# Gate bias of maximum impact ionisation in a velocity-saturated transistor

## Statement

Consider an n-channel transistor with source and body grounded, a fixed drain voltage $V_D>0$ and a constant threshold voltage $V_T$. Currents are magnitudes. Let $u=V_G-V_T$ be the gate overdrive, and take the saturation voltage to be $V_{Dsat}=au$ with constant $a>0$. The high-field region next to the drain then carries the voltage

$$y=V_D-au .$$

All results refer to the conducting, saturated range $0<u<V_D/a$, that is, $0<y<V_D$.

**Peak bias.** Let the channel current $I_D$ and the substrate current $I_{sub}$, which collects the holes made by impact ionisation, obey

$$I_D\propto u,\qquad I_{sub}\propto I_D\,y\,e^{-b/y},\tag{1}$$

where the constant $b=B\ell>0$ is the ionisation field constant $B$ times the field length $\ell$. Then $I_{sub}$ has a single maximum as a function of gate voltage, at

$$y_*=\frac{V_D-b+\sqrt{(V_D-b)^2+8bV_D}}{4},\qquad V_G^*=V_T+u_*=V_T+\frac{V_D-y_*}{a}.\tag{2}$$

**General condition.** Let $I_D\propto u^m$ with $m>0$, and let $I_{sub}=I_D\,G(y)$ with a positive, continuously differentiable yield $G$. Every maximum inside the range satisfies

$$S(y)\equiv\frac{d\ln G}{d\ln y}=\frac{m\,y}{V_D-y}.\tag{3}$$

If $S$ is positive and non-increasing, there is one such point and it is the maximum. Equation (2) is the case $m=1$, $S=1+b/y$.

## The two-section model

The channel is reduced to two sections in series. One sets the current, and the other ionises.

**Source section.** This section takes up the voltage $au$, with $0<a<1$. At its drain-side end the electron charge per area is taken as $C_{ox}(u-au)$, where $C_{ox}$ is the gate capacitance per area, and the electrons move at the saturation velocity $v_s$. For a channel width $W$,

$$I_D=gu,\qquad g=WC_{ox}v_s(1-a).$$

**Drain section.** This section is a single cell of fixed length $\ell$ with the uniform field $E=y/\ell$. The ionisation coefficient, the number of pairs made per electron and unit length, is taken as

$$\alpha(E)=\frac{E}{V_i}\,e^{-B/E},$$

with a constant voltage $V_i$. Multiplication is kept to first order: the generated carriers make no further pairs and are not counted in $I_D$. Every hole leaves through the body contact.

The yield is therefore

$$G=\int_0^\ell\alpha\,dx=\frac{y}{V_i}\,e^{-b/y},$$

so the model obeys (1). Eliminating $u=(V_D-y)/a$ gives

$$I_{sub}=\frac{g}{aV_i}\,f(y),\qquad f(y)=(V_D-y)\,y\,e^{-b/y}.\tag{4}$$

The substrate current vanishes at both ends of the range: at threshold because $I_D$ vanishes, and at the edge of saturation because the field in the drain section vanishes.

## Proof

Differentiation of (4) gives

$$f'(y)=-\frac{e^{-b/y}}{y}\,P(y),\qquad P(y)=2y^2-(V_D-b)\,y-bV_D .$$

The product of the roots of $P$ is $-bV_D/2<0$, so one root is positive. It is the $y_*$ of (2). Since $P(V_D/2)=-bV_D/2<0$ and $P(V_D)=V_D^2>0$,

$$\tfrac12V_D<y_*<V_D .$$

For positive $y$, $P$ is negative below $y_*$ and positive above it, so $f$ rises and then falls. Because $y$ is linear in $V_G$, this is also the single maximum in gate voltage, which proves (2).

In the general case $I_{sub}\propto(V_D-y)^mG(y)$, and

$$\frac{d\ln I_{sub}}{d\ln y}=S(y)-\frac{m\,y}{V_D-y}.$$

Setting this to zero gives (3). The subtracted term rises strictly from zero to infinity across the range. If $S$ is positive and non-increasing, the derivative falls strictly from positive to negative values and has one zero, which is the maximum.

## Consequences

The equation $P(y_*)=0$ can be written $(V_D-y_*)(y_*+b)=y_*^2$. The peak overdrive and the peak current of the model follow:

$$au_*=\frac{y_*^2}{y_*+b},\qquad I_{sub}^*=\frac{g}{aV_i}\,\frac{y_*^3}{y_*+b}\,e^{-b/y_*}.$$

For $b\to0$, $au_*$ tends to $V_D/2$. For $b\to\infty$, $y_*$ tends to $V_D$ and $au_*$ behaves as $V_D^2/b$, so the peak approaches threshold.

Implicit differentiation of $P(y_*)=0$ at fixed $b$ gives $dy_*/dV_D=(y_*+b)/(4y_*-V_D+b)$, and hence

$$\frac{dV_G^*}{dV_D}=\frac{3y_*-V_D}{a\sqrt{(V_D-b)^2+8bV_D}}.\tag{5}$$

This is positive because $y_*>V_D/2$: the peak moves to higher gate voltage as the drain voltage rises.

## A model 3.3 V input-output transistor

All device parameters in the following table are assumed, and the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Threshold voltage $V_T$ | 0.6 V |
| Saturation coefficient $a$ | 0.5 |
| Field length $\ell$ | 100 nm |
| Ionisation field constant $B$ | 1.5 × 10⁶ V/cm |
| Ionisation voltage $V_i$ | 2 V |
| Saturation velocity $v_s$ | 1.0 × 10⁷ cm/s |
| Width $W$ | 10 µm |
| Oxide thickness $t_{ox}$ | 7 nm |
| Relative permittivity $\varepsilon_r$ of the oxide | 4 |

With $C_{ox}=\varepsilon_r\varepsilon_0/t_{ox}$ these give $g$ = 2.53 mA/V and $b$ = 15 V. Equations (2) and (4) then give:

| $V_D$ (V) | $y_*$ (V) | $V_G^*$ (V) | $V_G^*/V_D$ | $I_{sub}^*$ (µA) |
|---|---|---|---|---|
| 3.0 | 2.61 | 1.38 | 0.458 | 8.22 |
| 3.3 | 2.85 | 1.51 | 0.457 | 16.8 |
| 3.6 | 3.08 | 1.65 | 0.458 | 31.1 |

At $V_D$ = 3.3 V the peak has a channel current of 2.30 mA and a yield of 0.00732. Both sides of (3) equal 6.27, and the slope (5) is 0.454.

Raising the gate from $V_G^*$ to $V_D$ multiplies the channel current by 2.97 but divides the yield by 16.4. The substrate current falls to 0.18 of its peak.

The plot below shows the substrate current (4) against gate voltage for $V_D$ = 3.0, 3.3 and 3.6 V, with the assumed parameters held fixed and the peak bias for $V_D$ = 3.3 V marked. Each curve rises above threshold with the channel current, passes through a single maximum and falls as the field in the drain section weakens. From the lowest to the highest drain voltage, the peak moves from $V_G^*$ = 1.38 V to 1.65 V and grows by a factor of 3.8.

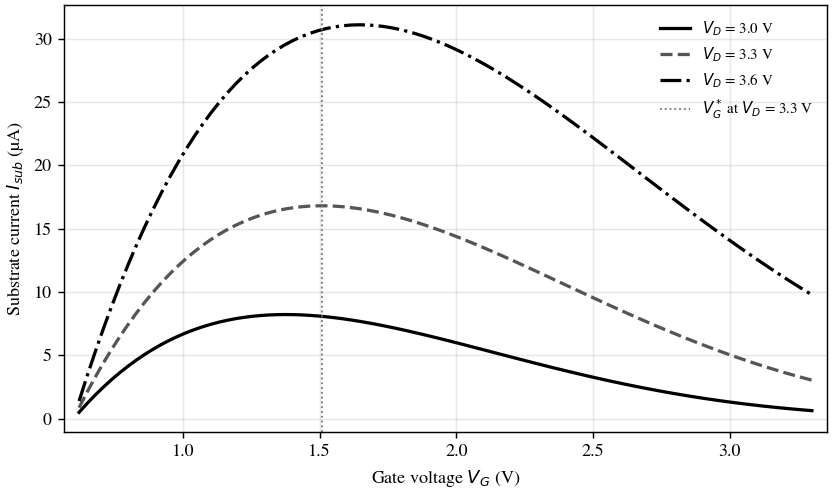

The peak lies a little below $V_D/2$ in all three rows, but this ratio depends on the parameters. Doubling $b$ at $V_D$ = 3.3 V lowers $V_G^*/V_D$ to 0.350.

## Comparison with the general condition

**Other power laws.** A uniform cell with $\alpha\propto E^ne^{-B/E}$, $n\ge0$, has $G\propto y^ne^{-b/y}$ and $S=n+b/y$. Condition (3) is again a quadratic, with the positive root

$$y_{m,n}=\frac{nV_D-b+\sqrt{(nV_D-b)^2+4(m+n)\,bV_D}}{2(m+n)}.\tag{6}$$

For $m=n=1$ this is (2). A larger $n$ raises the left side of (3) and moves the peak to lower gate voltage. A larger $m$ raises the right side and moves it to higher gate voltage.

**A non-uniform field.** Keep $m=1$ and the original $\alpha$, but replace the cell by the profile $E=(y/\ell)e^{-x/\ell}$, with $x$ running from zero at the drain to infinity. The peak field and the total voltage are unchanged. The substitution $v=\ell E$ gives

$$G=\frac{J(y)}{V_i},\qquad J(y)=\int_0^y e^{-b/v}\,dv,\qquad S=\frac{y\,e^{-b/y}}{J(y)}.$$

To bound $J$, define $H_n(v)=v^2e^{-b/v}/(b+nv)$, which vanishes as $v\to0$. Its derivatives for $n=1$ and $n=2$ are

$$H_1'=e^{-b/v}\left[1+\frac{bv}{(b+v)^2}\right],\qquad H_2'=e^{-b/v}\left[1-\frac{2v^2}{(b+2v)^2}\right].$$

Integration gives $H_2(y)<J(y)<H_1(y)$, so

$$1+\frac by<S<2+\frac by .$$

By (3), the peak for this profile lies between $y_{1,1}$ and $y_{1,2}$.

The table compares the cases at $V_D$ = 3.3 V with the same $V_T$, $a$ and $b$. The exponential-field row is a numerical root of (3), and the others follow from (6).

| Case | $m$ | $S$ | Peak $y$ (V) | Peak $V_G$ (V) |
|---|---|---|---|---|
| Two-section model | 1 | $1+b/y$ | 2.846 | 1.508 |
| Exponential field | 1 | $ye^{-b/y}/J$ | 2.886 | 1.429 |
| Uniform cell, $n=2$ | 1 | $2+b/y$ | 2.897 | 1.407 |
| Uniform cell, $n=0$ | 1 | $b/y$ | 2.783 | 1.633 |
| Quadratic current law | 2 | $1+b/y$ | 2.556 | 2.088 |

The exponential field puts the peak 79 mV below the gate voltage of the two-section model.

## Bias of fastest ageing

Suppose that damage in the two-section model accumulates at a rate $D\propto I_D(I_{sub}/I_D)^p$ with $p>0$, and that the lifetime is the time to reach a fixed amount of damage. Since $D^{1/p}\propto u^{1/p}G$, the lifetime is shortest at the point (6) with $m=1/p$ and $n=1$. This point coincides with the substrate-current peak for $p=1$ and lies at lower gate voltage for $p>1$.

For an assumed $p$ = 3 and $V_D$ = 3.3 V, ageing is fastest at $V_G$ = 0.958 V. The lifetime at the substrate-current peak is then 2.1 times the shortest lifetime at that drain voltage.